## Which radial integrals go into the Racah parameters of free V³⁺?

I want the term energies of the free V³⁺ ion, configuration $3d^2$. As a model I give both electrons the normalised radial function $R(r)\propto r^2e^{-\zeta r/a_0}$, with $a_0$ the Bohr radius and an assumed exponent $\zeta$ = 2.2. My notes say

$$A=F_0-49F_4,\qquad B=F_2-5F_4,\qquad C=35F_4 \tag{1}$$

and

$$\begin{aligned}E({}^3F)&=A-8B, & E({}^3P)&=A+7B,\\ E({}^1D)&=A-3B+2C, & E({}^1G)&=A+4B+2C,\\ E({}^1S)&=A+14B+7C.\end{aligned} \tag{2}$$

Can I put my Slater integrals straight into (1)? And where does (2) come from?

## Answer

No. The Slater integrals $F^k$ and the reduced integrals $F_k$ in (1) differ by factors that depend on $k$. I will first do the calculation **wrongly**, by identifying them, and then repair it.

The premises are a nonrelativistic Hamiltonian without spin–orbit coupling, a single configuration with one radial function, and the repulsion $V=e^2/(4\pi\varepsilon_0r_{12})$ taken to first order. The closed shells and the one-electron energies shift all terms equally, so I drop them: $E$ is the expectation value of $V$ for the two $d$ electrons. Energies are quoted as wavenumbers $E/hc$. All numbers belong to your model and are not measured properties of V³⁺.

The Slater integrals, whose superscript is a label, are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2, \tag{3}$$

where $r_<$ and $r_>$ are the smaller and larger of the two radii. Measure both radii in units of $a_0/2\zeta$ and use the symmetry between the electrons. With $E_h$ the hartree,

$$\begin{aligned}F^k&=\frac{4\zeta E_h}{(6!)^2}\int_0^\infty dx\,x^{6+k}e^{-x}\int_x^\infty dy\,y^{5-k}e^{-y}\\ &=4\zeta E_h\,\frac{(5-k)!}{(6!)^2}\sum_{j=0}^{5-k}\frac{(6+k+j)!}{j!\,2^{7+k+j}}.\end{aligned} \tag{4}$$

### The wrong attempt

**Line 1.** Equation (4) gives $F^0$ = 1.25 × 10⁵ cm⁻¹, $F^2$ = 6.58 × 10⁴ cm⁻¹ and $F^4$ = 4.29 × 10⁴ cm⁻¹, with $F^4/F^2=15/23$.

**Line 2 (wrong).** Insert these into (1). A tilde marks each faulty quantity:

$$\tilde A=F^0-49F^4,\qquad \tilde B=F^2-5F^4,\qquad \tilde C=35F^4.$$

**Line 3.** Then $\tilde A$ = −1.98 × 10⁶ cm⁻¹, $\tilde B$ = −1.49 × 10⁵ cm⁻¹ and $\tilde C$ = 1.50 × 10⁶ cm⁻¹.

**Line 4.** Equation (2) gives $\tilde E({}^3F)$ = −7.88 × 10⁵ cm⁻¹ and $\tilde E({}^3P)$ = −3.02 × 10⁶ cm⁻¹, with all three singlets higher.

**Wrong conclusion:** the ground term is ${}^3P$, lying 2.23 × 10⁶ cm⁻¹ below ${}^3F$.

### The symptom

Both triplet energies in line 4 are **negative**. Each is supposed to be

$$E=\int|\Psi|^2\,\frac{e^2}{4\pi\varepsilon_0r_{12}}\,d\tau,$$

the integral of a probability density times a positive function. No wavefunction can make this negative, so a poor choice of $\zeta$ cannot be the cause. Nor can the zero of energy, which was fixed when $E$ was defined as $\langle V\rangle$.

The order of the triplets is a second symptom. As shown below, ${}^3F$ is the lowest term for any radial function.

### The faulty line

Line 2 is at fault. Equation (1) requires

$$F_0=F^0,\qquad F_2=\frac{F^2}{49},\qquad F_4=\frac{F^4}{441}. \tag{5}$$

To see why, put both electrons in the orbital $m=2$. This state has $M_L=4$ and belongs to ${}^1G$. The coefficient of $F^2$ in its energy is the square of the orbital average of the Legendre polynomial $P_2(\cos\theta)$. Since $|P_2|\le1$, that coefficient cannot exceed 1, yet line 2 gives $\tilde E({}^1G)=F^0+4F^2+F^4$. With $u=\cos\theta$, the average is

$$\langle P_2\rangle=\frac{15}{16}\int_{-1}^{1}(1-u^2)^2P_2(u)\,du=-\frac27,$$

so the coefficient is $4/49$. Likewise $\langle P_4\rangle=1/21$, whose square is $1/441$. The reduced integrals absorb these angular denominators, and line 2 discarded them.

### The mended derivation

Expand the interaction in the angle $\omega$ between the two position vectors:

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\omega).$$

By the addition theorem for spherical harmonics, the direct and exchange integrals of orbitals $m$ and $m'$ are

$$J_{m,m'}=\sum_kc^k(m,m)\,c^k(m',m')\,F^k,\qquad K_{m,m'}=\sum_k\left[c^k(m,m')\right]^2F^k,$$

where

$$c^k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{2,m}^*\,Y_{k,m-m'}\,Y_{2,m'}\,d\Omega.$$

Parity and the triangle rule leave $k=0,2,4$, and $c^0(m,m')=\delta_{mm'}$. For $|m|=2,1,0$ the diagonal values are $7c^2=-2,1,2$ and $21c^4=1,-4,6$. Evaluating the off-diagonal ones too, and using (5), gives:

| $m,m'$ | $J-F_0$ | $K$ for $m\ne m'$ |
|---|---|---|
| $2,2$ | $4F_2+F_4$ | |
| $2,1$ | $-2F_2-4F_4$ | $6F_2+5F_4$ |
| $2,0$ | $-4F_2+6F_4$ | $4F_2+15F_4$ |
| $2,-1$ | $-2F_2-4F_4$ | $35F_4$ |
| $2,-2$ | $4F_2+F_4$ | $70F_4$ |
| $1,1$ | $F_2+16F_4$ | |
| $1,0$ | $2F_2-24F_4$ | $F_2+30F_4$ |
| $1,-1$ | $F_2+16F_4$ | $6F_2+40F_4$ |
| $0,0$ | $4F_2+36F_4$ | |

Triplets have antisymmetric spatial functions, with diagonal element $J-K$. Singlets have symmetric ones, with diagonal element $J+K$, or $J$ when $m=m'$. Counting these functions at each $M_L=m+m'$ yields the terms ${}^3F$, ${}^3P$, ${}^1G$, ${}^1D$ and ${}^1S$, once each.

Because $V$ commutes with the total orbital angular momentum and spin, its trace over the spatial functions of given $M_L$ and symmetry is the sum of the energies of the corresponding terms with $L\ge|M_L|$. The triplet blocks $M_L=3,1$ give

$$\begin{aligned}E({}^3F)&=(J-K)_{2,1}=F_0-8F_2-9F_4,\\ E({}^3F)+E({}^3P)&=(J-K)_{2,-1}+(J-K)_{1,0}=2F_0-F_2-93F_4.\end{aligned}$$

The singlet blocks $M_L=4,2,0$ give

$$\begin{aligned}E({}^1G)&=J_{2,2}=F_0+4F_2+F_4,\\ E({}^1G)+E({}^1D)&=(J+K)_{2,0}+J_{1,1}=2F_0+F_2+37F_4,\\ E({}^1G)+E({}^1D)+E({}^1S)&=(J+K)_{2,-2}+(J+K)_{1,-1}+J_{0,0}\\ &=3F_0+15F_2+163F_4.\end{aligned}$$

Subtract successive lines, then substitute $F_0=A+49F_4$, $F_2=B+5F_4$ and $35F_4=C$:

$$\begin{aligned}E({}^3F)&=F_0-8F_2-9F_4&&=A-8B,\\ E({}^3P)&=F_0+7F_2-84F_4&&=A+7B,\\ E({}^1D)&=F_0-3F_2+36F_4&&=A-3B+2C,\\ E({}^1G)&=F_0+4F_2+F_4&&=A+4B+2C,\\ E({}^1S)&=F_0+14F_2+126F_4&&=A+14B+7C.\end{aligned}$$

This is (2). The separation of the two terms of maximum spin depends on $B$ alone:

$$E({}^3P)-E({}^3F)=15(F_2-5F_4)=15B.$$

In terms of the integrals you computed, line 2 should read

$$\boxed{A=F^0-\frac{F^4}{9},\qquad B=\frac{9F^2-5F^4}{441},\qquad C=\frac{5F^4}{63}.}$$

The kernel in (3) is positive and decreases with $k$ wherever $r_1\ne r_2$, so $F^2>F^4>0$. Hence $B>0$ and $C>0$. Every separation from ${}^3F$ in the table below is then positive, which makes ${}^3F$ the ground term for any radial function.

### The size of the error for the V³⁺ model

| Quantity | Wrong (cm⁻¹) | Mended (cm⁻¹) | Wrong/mended |
|---|---|---|---|
| $A$ | −1.98 × 10⁶ | 1.20 × 10⁵ | −16.5 |
| $B$ | −1.49 × 10⁵ | 856 | −174 |
| $C$ | 1.50 × 10⁶ | 3410 | 441 |
| ${}^1D-{}^3F=5B+2C$ | 2.26 × 10⁶ | 1.11 × 10⁴ | 204 |
| ${}^3P-{}^3F=15B$ | −2.23 × 10⁶ | 1.28 × 10⁴ | −174 |
| ${}^1G-{}^3F=12B+2C$ | 1.22 × 10⁶ | 1.71 × 10⁴ | 71.3 |
| ${}^1S-{}^3F=22B+7C$ | 7.24 × 10⁶ | 4.27 × 10⁴ | 170 |

The mended order is ${}^3F<{}^1D<{}^3P<{}^1G<{}^1S$. The lowest repulsion energy is $E({}^3F)$ = 1.13 × 10⁵ cm⁻¹, so all five are positive, as required.

The ratios in the last column differ, so no common rescaling repairs the wrong spectrum. With $\rho=F^4/F^2$,

$$\frac{\tilde C}{C}=441,\qquad \frac{\tilde B}{B}=441\,\frac{1-5\rho}{9-5\rho}.$$

The slip therefore inverts the triplets whenever $\rho>1/5$. By (4), every $F^k$ is proportional to $\zeta$, so the ratios do not depend on the assumed exponent. For your radial function, with $\rho=15/23$, the triplet separation comes out with the wrong sign and 174 times too large in magnitude.

Only the curve for ${}^3P-{}^3F$ crosses zero, at $\rho=1/5$, when the wrong/mended ratios of the four separations from ${}^3F$ are plotted against $\rho$. All four start from 49 at $\rho=0$, where only $F^2$ contributes, and fan out as $\rho$ grows. At the line marking your model they take the values in the last column of the table.

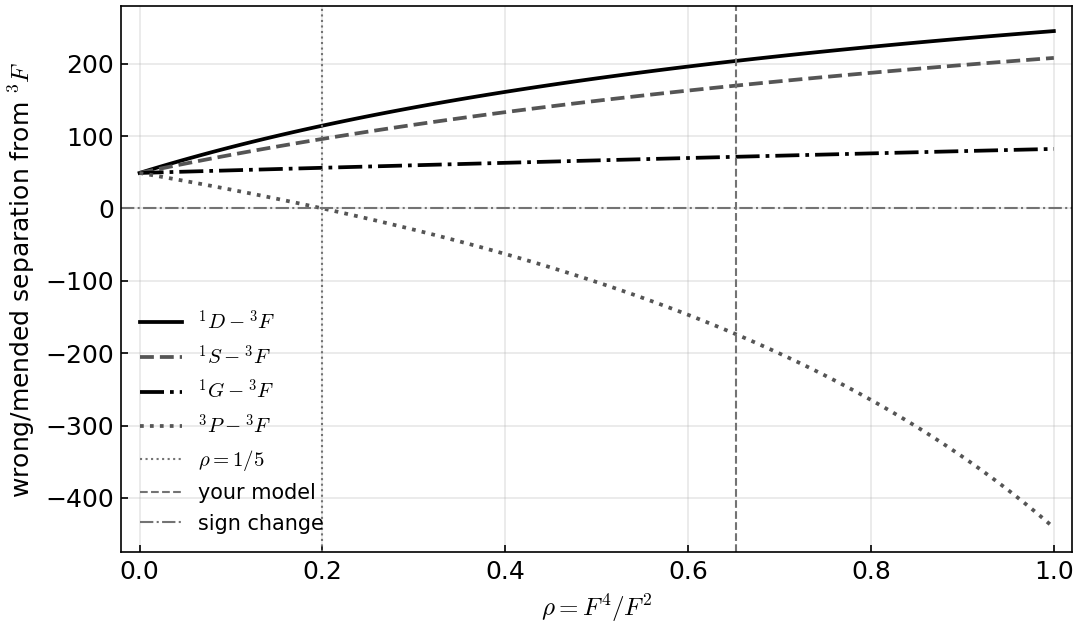

